# Equal carrier densities in the two-current resistivity

For a ferromagnetic metal with majority-channel resistivity $r_\uparrow$, minority-channel resistivity $r_\downarrow$ and spin-mixing resistivity $r_m$, the two-current model gives

$$\rho_0=\frac{r_\uparrow r_\downarrow+r_m(r_\uparrow+r_\downarrow)}{r_\uparrow+r_\downarrow+4r_m}.$$

This formula assumes that both spin channels hold the same density of carriers. This page locates that assumption, drops it, derives the first correction and evaluates it for dilute Fe in Ni at 4 K.

## Premises and conventions

- The arrow $\uparrow$ marks the majority spin. The electron charge is $-e$ with $e>0$.
- The metal is uniform and isotropic, and both channels feel the same field $E$. Currents run along $E$, so scalars suffice.
- Channel $s$ has carrier density $n_s$, drift velocity $v_s$ and current density $j_s=-e\,n_s v_s$. The total current density is $J=j_\uparrow+j_\downarrow$, and $\rho=E/J$.
- Without mixing, each channel obeys $E=r_s j_s$.
- Mixing collisions conserve the summed momentum of the two channels. The force they exert is proportional to the difference of the drift velocities.

The densities are written with their total $n$ and their polarization $p$:

$$n_\uparrow=\frac{n(1+p)}{2},\qquad n_\downarrow=\frac{n(1-p)}{2},\qquad 0\le p<1.$$

The assumption under study is $p=0$. While $p$ changes, $r_\uparrow$, $r_\downarrow$, $n$ and the mixing coefficient $\gamma$ defined below are held fixed.

## Where the assumption enters

In the steady state the forces per volume on each channel add to zero. Let the mixing force on the majority channel be $-\gamma(v_\uparrow-v_\downarrow)$ with $\gamma>0$. Momentum conservation gives the minority channel the opposite force. The two balances are

$$-e n_\uparrow E-e^2n_\uparrow^2r_\uparrow v_\uparrow-\gamma(v_\uparrow-v_\downarrow)=0,$$

$$-e n_\downarrow E-e^2n_\downarrow^2r_\downarrow v_\downarrow+\gamma(v_\uparrow-v_\downarrow)=0.$$

The middle terms are the friction that yields $E=r_sj_s$ when $\gamma=0$. Now insert $v_s=-j_s/(en_s)$, divide by $en_s$, and define

$$r_m=\frac{4\gamma}{e^2n^2},\qquad u=\frac{j_\uparrow}{1+p}-\frac{j_\downarrow}{1-p}.$$

The balances become

$$E=r_\uparrow j_\uparrow+\frac{r_m}{1+p}\,u,\qquad E=r_\downarrow j_\downarrow-\frac{r_m}{1-p}\,u.$$

At $p=0$ the quantity $u$ reduces to $j_\uparrow-j_\downarrow$, and the pair becomes

$$E=r_\uparrow j_\uparrow+r_m(j_\uparrow-j_\downarrow),\qquad E=r_\downarrow j_\downarrow-r_m(j_\uparrow-j_\downarrow).$$

This is the step that uses equal densities: a difference of velocities is replaced by a difference of currents. For $p\neq0$, two channels with equal currents have different drift velocities and still exert a force on each other.

## Resistivity for unequal densities

Collect the coefficients of the currents:

$$A=r_\uparrow+\frac{r_m}{(1+p)^2},\qquad B=r_\downarrow+\frac{r_m}{(1-p)^2},\qquad C=\frac{r_m}{1-p^2}.$$

Then $E=Aj_\uparrow-Cj_\downarrow$ and $E=Bj_\downarrow-Cj_\uparrow$. Solving for the currents gives

$$j_\uparrow=\frac{B+C}{AB-C^2}\,E,\qquad j_\downarrow=\frac{A+C}{AB-C^2}\,E,\qquad \rho=\frac{AB-C^2}{A+B+2C}.$$

In $AB-C^2$ the terms in $r_m^2$ cancel. In the denominator, the mixing terms form a square:

$$\frac{1}{(1+p)^2}+\frac{1}{(1-p)^2}+\frac{2}{1-p^2}=\frac{4}{(1-p^2)^2}.$$

Multiplying numerator and denominator by $(1-p^2)^2$ yields

$$\rho(p)=\frac{(1-p^2)^2r_\uparrow r_\downarrow+r_m\left[(1+p)^2r_\uparrow+(1-p)^2r_\downarrow\right]}{(1-p^2)^2(r_\uparrow+r_\downarrow)+4r_m}.$$

Three limits follow:

- **Equal densities.** Setting $p=0$ returns $\rho_0$.
- **No mixing.** Setting $r_m=0$ gives $r_\uparrow r_\downarrow/(r_\uparrow+r_\downarrow)$ for every $p$. The density polarization acts through the mixing term.
- **Strong mixing.** For $r_m\to\infty$ the result is $[(1+p)^2r_\uparrow+(1-p)^2r_\downarrow]/4$. At $p=0$ this is $(r_\uparrow+r_\downarrow)/4$.

## The first correction

The denominator of $\rho(p)$ contains $p$ through $p^2$, so it has no linear term. In the numerator, the linear term is $2p\,r_m(r_\uparrow-r_\downarrow)$. Therefore

$$\rho(p)=\rho_0+\rho_1+O(p^2),\qquad \rho_1=-\,\frac{2p\,r_m(r_\downarrow-r_\uparrow)}{r_\uparrow+r_\downarrow+4r_m}.$$

The correction is negative when the majority channel has the lower resistivity.

The definition of $r_m$ could also have used $n_\uparrow n_\downarrow$ in place of $n^2/4$. That would give $r_m'=r_m/(1-p^2)$, which differs from $r_m$ in second order in $p$. The first correction keeps its form and its coefficient.

### The same result from dissipation

Multiply each field equation by its own current and add:

$$EJ=r_\uparrow j_\uparrow^2+r_\downarrow j_\downarrow^2+r_mu^2.$$

With $x=j_\uparrow/J$ this reads $\rho=W(x)$, where

$$W(x)=r_\uparrow x^2+r_\downarrow(1-x)^2+r_mw^2,\qquad w=\frac{x}{1+p}-\frac{1-x}{1-p}.$$

Half the derivative $W'(x)$ equals the difference of the two right-hand sides of the field equations, divided by $J$. It vanishes at the actual current split. Since $W$ is a quadratic function with positive curvature, the actual split is its minimum.

At a minimum, a small shift of $x$ changes $W$ in second order. The first-order change of $\rho$ therefore comes from the explicit $p$ in $w$. At $p=0$,

$$w=2x-1=\frac{r_\downarrow-r_\uparrow}{r_\uparrow+r_\downarrow+4r_m},\qquad \frac{\partial w}{\partial p}=-1.$$

Thus $\partial\rho/\partial p=2r_mw\,\partial w/\partial p=-2r_mw$, which reproduces $\rho_1$. The mechanism is now visible. The low-resistivity majority channel carries more current, but it also has more carriers to carry it. The drift velocities differ less than the currents suggest, and mixing dissipates less.

## Compare with the mixing share

The part of $\rho_0$ that mixing adds is

$$\Delta_m=\rho_0-\frac{r_\uparrow r_\downarrow}{r_\uparrow+r_\downarrow}=\frac{r_m(r_\downarrow-r_\uparrow)^2}{(r_\uparrow+r_\downarrow)(r_\uparrow+r_\downarrow+4r_m)}.$$

Dividing $\rho_1$ by this share removes $r_m$. With $\alpha=r_\downarrow/r_\uparrow\neq1$,

$$\frac{\rho_1}{\Delta_m}=-2p\,\frac{\alpha+1}{\alpha-1}.$$

To first order in $p$, the relative error in the mixing share thus depends on the density polarization and the resistivity ratio, but not on $r_m$.

For $\alpha=1$ both $\rho_1$ and $\Delta_m$ vanish, and the leading effect is of second order in $p$. For weak mixing the dissipation formula gives

$$\left.\frac{\partial\rho}{\partial r_m}\right|_{r_m=0}=\left[\frac{1}{r_\uparrow+r_\downarrow}\left(\frac{r_\downarrow}{1+p}-\frac{r_\uparrow}{1-p}\right)\right]^2,$$

because the unmixed split is $x=r_\downarrow/(r_\uparrow+r_\downarrow)$. At $r_\uparrow=r_\downarrow$ this slope equals $p^2/(1-p^2)^2$, whereas $\rho_0$ does not depend on $r_m$ at all.

## Size for dilute Fe in Ni

Consider a model alloy with 1 % Fe in Ni at 4 K. Its assumed resistivities are:

- majority channel: $r_\uparrow=$ 4 nΩ m;
- minority channel: $r_\downarrow=$ 40 nΩ m;
- spin mixing: $r_m=$ 0.1 nΩ m.

The temperature enters through these three values.

The compiled spin moment of fcc Ni is 0.57 $\mu_B$ per atom (Ekholm 2018). The model uses this host value for the alloy. With one $\mu_B$ per unpaired electron spin, it equals the majority excess in electrons per atom. The model further assumes 10 mobile electrons per atom, all counted in the two channels. Hence

$$p=\frac{m_{\mathrm{Ni}}/\mu_B}{z}=\text{0.0570}.$$

Here $m_{\mathrm{Ni}}$ is the moment per atom and $z$ the number of mobile electrons per atom. The three levels of the calculation give:

| Calculation | Total resistivity (nΩ m) | Mixing share (nΩ m) |
|---|---|---|
| Equal densities, $\rho_0$ | 3.7027 | 0.0663 |
| First correction, $\rho_0+\rho_1$ | 3.6935 | 0.0571 |
| Full $\rho(p)$ | 3.6942 | 0.0578 |

The first correction lowers the total resistivity by 0.25 %. It lowers the mixing share by 13.9 %. The full formula lowers that share by 12.9 %, so the linear term slightly overstates the effect in this model.

Density polarization $p$ runs along the horizontal axis of the plot, which shows the mixing share at fixed $r_\uparrow=$ 4 nΩ m, $r_\downarrow=$ 40 nΩ m and $r_m=$ 0.1 nΩ m. The first correction follows the full result closely at the model alloy's $p=$ 0.0570, but falls increasingly below it at larger $p$.

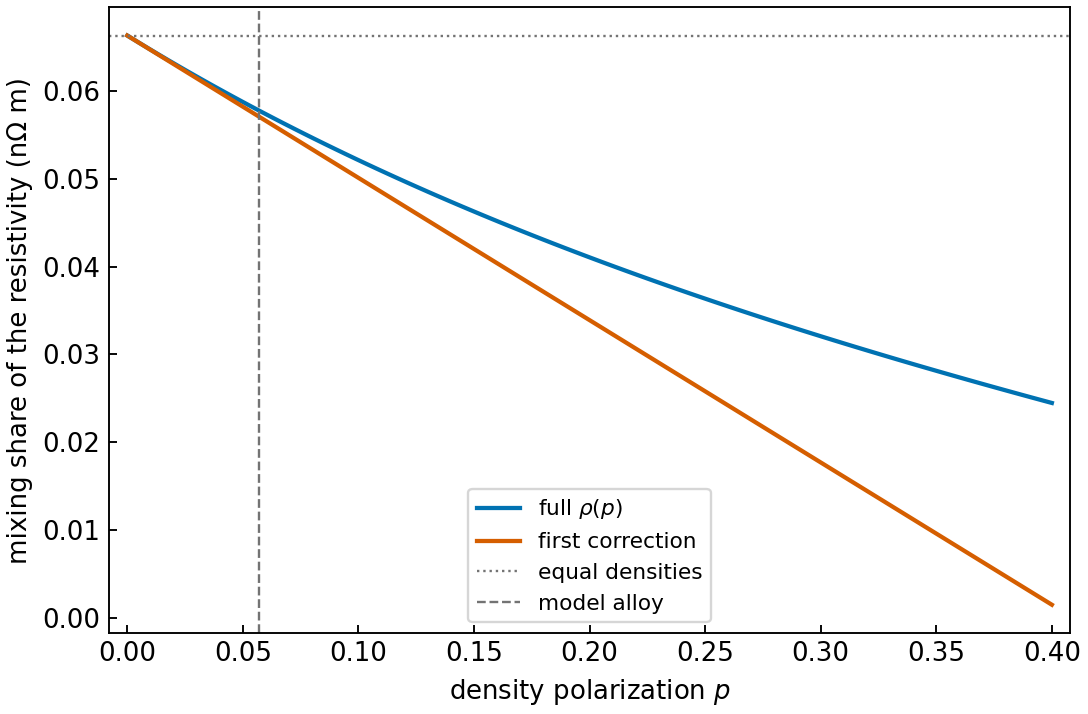

The total hardly moves because mixing supplies a small part of it at the chosen $r_m$. The error matters more when $r_m$ itself is the quantity sought.

## Consequence for extracting the mixing resistivity

Suppose $r_\uparrow$ and $r_\downarrow$ are known, and $r_m$ is read from the total resistivity with the equal-density formula. Let $\Delta=\rho-r_\uparrow r_\downarrow/(r_\uparrow+r_\downarrow)$ be the excess over the unmixed value. Solving the expression for $\Delta_m$ for the mixing resistivity gives

$$r_m^{\mathrm{read}}=\frac{\Delta\,(r_\uparrow+r_\downarrow)^2}{(r_\downarrow-r_\uparrow)^2-4\Delta\,(r_\uparrow+r_\downarrow)}.$$

Applied to the full $\rho(p)$ of the model alloy, this yields 0.0870 nΩ m instead of the 0.1 nΩ m put in. The equal-density reading is too low by 13.0 %.

These percentages belong to the model and its assumed inputs. At fixed moment and fixed $r_\uparrow$, $r_\downarrow$ and $r_m$, halving the assumed number of mobile electrons doubles $p$ and hence $\rho_1$.